# Centroid-virial energy in a periodic cell: a wrong attempt and its repair

**Problem.** Find the kinetic energy per molecule of liquid para-H₂ at $T$ = 20 K with $P$ = 64 beads from the centroid-virial estimator. Compare its variance with that of the thermodynamic estimator.

**Premises.** The $N$ molecules are distinguishable point particles of mass $m$ in $d=3$ dimensions, in a periodic cube of side $L$, and $\beta=1/k_BT$. The vector $x_k$ holds all $dN$ coordinates on slice $k$, and $x_c=P^{-1}\sum_k x_k$ holds the centroids. Each ring is an unbroken chain with $x_{P+1}=x_1$ and its centroid in the cell; paths that wind around the cell are excluded. The potential $V$ is smooth, periodic, and unchanged by a common shift of all molecules. With the primitive action,

$$Z_P=\left(\frac{mP}{2\pi\beta\hbar^2}\right)^{dNP/2}\int dx\;e^{-S_0-\beta\bar V},$$

$$S_0=\frac{mP}{2\beta\hbar^2}\sum_{k=1}^{P}|x_{k+1}-x_k|^2,\qquad \bar V=\frac1P\sum_{k=1}^{P}V(x_k).$$

## 1. The attempt (wrong)

**Line 1.** Start from the centroid-virial estimator

$$K_{cv}=\frac{dN}{2\beta}+\frac1{2P}\sum_k(x_k-x_c)\cdot\nabla V(x_k).\tag{1}$$

**Line 2.** "Since $V$ is periodic, each bead may be replaced by its image in the cell." Put $\tilde x_k=x_k-L\lfloor x_k/L\rfloor$, component by component, and $\tilde x_c=P^{-1}\sum_k\tilde x_k$. Then "$K_{cv}=\tilde K$", where

$$\tilde K=\frac{dN}{2\beta}+\frac1{2P}\sum_k(\tilde x_k-\tilde x_c)\cdot\nabla V(x_k).$$

**Line 3.** A common shift of all beads changes neither the weight nor the forces, so average first over shifts spread uniformly across the cell. Each component of $\tilde x_k$ averages to $L/2$, and so does each component of $\tilde x_c$. The sum therefore averages to zero:

$$\langle\tilde K\rangle=\frac{dN}{2\beta}.\tag{2}$$

**Line 4 (wrong answer).** The kinetic energy per molecule, divided by $k_B$, is $3T/2$ = 30.0 K.

## 2. The symptom

The answer is the classical value, whatever $m$, $V$ and $P$ are. The thermodynamic estimator must have the same mean as (1), yet in the assumed cage model of section 5 it gives 62.2 K.

Moreover, $\tilde K$ changes when the origin of the cell is moved. Take one coordinate of a two-bead ring, with beads at $\pm\ell/2$, $0<\ell<L$, and potential gradients $\pm\kappa\ell/2$. The virial term of (1) is $\kappa\ell^2/8$. With a cell face at the origin, the folded beads lie at $\ell/2$ and $L-\ell/2$, and the term becomes $-\kappa\ell(L-\ell)/8$. A face cuts this ring with probability $\ell/L$, so the mean is

$$\left(1-\frac{\ell}{L}\right)\frac{\kappa\ell^2}{8}-\frac{\ell}{L}\,\frac{\kappa\ell(L-\ell)}{8}=0.$$

Enlarging the cell makes the negative spikes rarer and deeper, and the cancellation persists.

## 3. The faulty line

**Line 2 is false.** The gradient is periodic, but its factor $x_k-x_c$ is not. With $\nu_k=\lfloor x_k/L\rfloor$ and $\bar\nu=P^{-1}\sum_k\nu_k$,

$$\tilde K-K_{cv}=-\frac{L}{2P}\sum_k(\nu_k-\bar\nu)\cdot\nabla V(x_k).$$

A ring whose beads all lie in one cell contributes nothing to this difference. A ring cut by a face acquires spurious displacements proportional to $L$. Line 3 is a correct average of the wrong quantity.

## 4. The mended derivation

**Thermodynamic estimator.** Since $S_0\propto1/\beta$, the energy $-\partial_\beta\ln Z_P$ is the mean of

$$E_T=K_T+\bar V,\qquad K_T=\frac{dNP}{2\beta}-\frac{mP}{2\beta^2\hbar^2}\sum_k|x_{k+1}-x_k|^2=\frac{dNP}{2\beta}-\frac{S_0}{\beta}.$$

**Integration by parts.** At fixed centroids, the displacements $\delta_k=x_k-x_c$ span an unbounded space of dimension $dN(P-1)$. Integrate the divergence of $\delta\,e^{-S_0-\beta\bar V}$ over this space. The Gaussian factor removes the surface term, and $S_0$ is homogeneous of degree two in $\delta$, so

$$dN(P-1)=2\langle S_0\rangle+\frac{\beta}{P}\Big\langle\sum_k\delta_k\cdot\nabla V(x_k)\Big\rangle.$$

Eliminating $\langle S_0\rangle$ gives

$$\langle K_T\rangle=\frac{dN}{2\beta}+\frac1{2P}\Big\langle\sum_k\delta_k\cdot\nabla V(x_k)\Big\rangle=\langle K_{cv}\rangle.$$

Thus $E_{cv}=K_{cv}+\bar V$ has the same mean as $E_T$, with $\delta_k$ measured along the unbroken ring.

**Stored beads.** If folded positions are stored, rebuild each ring before forming its centroid. Start from $x_1=\tilde x_1$ and set

$$x_{k+1}=x_k+D_k-L\left\lfloor\frac{D_k}{L}+\frac12\right\rfloor,\qquad D_k=\tilde x_{k+1}-\tilde x_k.$$

Provided every component of every link is shorter than $L/2$, this recovers the ring up to a lattice vector, which cancels in $\delta_k$.

**Variances.** For each coordinate, real orthonormal ring modes $q_n$ contribute to $S_0$ the amount

$$\frac{\beta m}{2P}\sum_{n=1}^{P-1}\omega_n^2q_n^2,\qquad \omega_n=\frac{2P}{\beta\hbar}\sin\frac{\pi n}{P}.$$

For $V=0$ each mode contributes $z^2/2$, with $z$ a standard normal variable, and $\operatorname{Var}(z^2/2)=1/2$. Hence

$$\operatorname{Var}E_T=\frac{dN(P-1)}{2\beta^2}\qquad\text{(free rings)},$$

while $K_{cv}$ is constant.

Now let $|\nabla V|\le G$ and let $\Delta V$ be the range of $V$. The square of the virial term is at most $(G^2/4P)\sum_k|\delta_k|^2$, by the Cauchy–Schwarz inequality. The probability density is at most $e^{\beta\Delta V}$ times that of free rings, whose mean square displacement per coordinate is

$$\sum_{n=1}^{P-1}\frac1{\beta m\omega_n^2}=\frac{\beta\hbar^2}{12m}\left(1-\frac1{P^2}\right).$$

This gives a bound independent of $P$:

$$\operatorname{Var}K_{cv}\le\frac{dN\beta\hbar^2G^2}{48m}\,e^{\beta\Delta V}.$$

## 5. Size of the error

By (2), folding loses the whole quantum excess $\langle K_T\rangle-dN/2\beta$.

To put a number on it, model the liquid by independent molecules of mass 2.016 amu, each in an isotropic harmonic cage of frequency $\omega$. Assume $\hbar\omega/k_B$ = 80 K and $L$ = 2 nm. Forces are measured from the cage centre to the unbroken ring. The centres are uniformly distributed and move with a common shift, so (2) holds. The weight is Gaussian, so the integration by parts holds too. The numbers below belong to this model.

Put $u=\beta\hbar\omega$ = 4 and

$$f_n=\frac{\omega^2}{\omega^2+\omega_n^2}=\frac{u^2}{u^2+4P^2\sin^2(\pi n/P)}.$$

Then $\langle q_n^2\rangle=Pf_n/(\beta m\omega^2)$. For one coordinate, with independent standard normal $z_n$ and sums over $n=1,\dots,P-1$,

$$K_T=\frac{P-\sum(1-f_n)z_n^2}{2\beta},\qquad K_{cv}=\frac{1+\sum f_nz_n^2}{2\beta}.$$

For one molecule, therefore,

$$\langle K_T\rangle=\langle K_{cv}\rangle=\frac{3}{2\beta}\Big(1+\sum f_n\Big),$$

$$\operatorname{Var}K_T=\frac{3}{2\beta^2}\sum(1-f_n)^2,\qquad\operatorname{Var}K_{cv}=\frac{3}{2\beta^2}\sum f_n^2.$$

Since $f_n=f_{P-n}$ and $f_n\le u^2/16n^2$ for $n\le P/2$, we have $\sum f_n^2\le u^4\zeta(4)/128$ for every $P$. The same inequality bounds $\sum f_n$, so $\operatorname{Var}K_T$ grows linearly at large $P$.

The table gives means and single-configuration standard deviations (s.d.) for one molecule, divided by $k_B$, in kelvin.

| $P$ | Correct mean | Folded mean | s.d. of $K_T$ | s.d. of $K_{cv}$ |
|---|---|---|---|---|
| 16 | 61.8 | 30.0 | 88.6 | 10.9 |
| 64 | 62.2 | 30.0 | 191 | 10.7 |
| 256 | 62.2 | 30.0 | 390 | 10.7 |

At $P$ = 64, the variance of $K_T$ is 322 times that of $K_{cv}$. The root-mean-square displacement of a bead from its centroid, per coordinate, is $\sigma=[\sum f_n/(\beta m\omega^2)]^{1/2}$ = 0.0284 nm. The mean number of cell faces between the two is $\sqrt{2/\pi}\,\sigma/L$ = 0.011 per direction. These crossings produce the bias

$$\frac{\langle\tilde K\rangle-\langle K_{cv}\rangle}{N}=-\frac{3}{2\beta}\sum_{n=1}^{P-1}f_n,$$

which is independent of $L$.

How much does folding lose at other temperatures? The plot shows the correct and folded mean kinetic energies per molecule of the cage model, divided by $k_B$, against $T$ at $P$ = 64 and $\hbar\omega/k_B$ = 80 K. On cooling, the folded mean keeps falling along the classical line $3T/2$ while the correct mean levels off near the zero-point value $3\hbar\omega/4k_B$ = 60.0 K, so the gap between them, 32.2 K at $T$ = 20 K, widens.

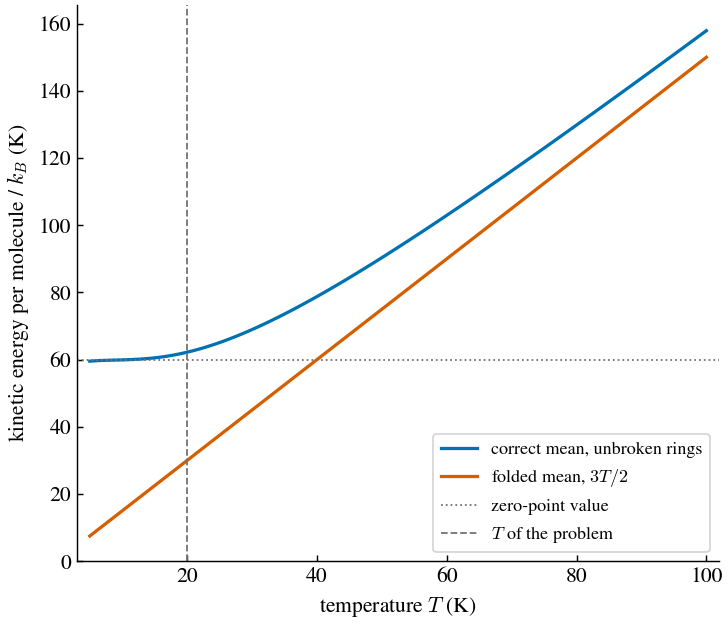

**Answer.** The model's kinetic energy per molecule, divided by $k_B$, is **62.2 K**. Folding gives 30.0 K, which is too low by **32.2 K**, or 51.8 % of the correct value.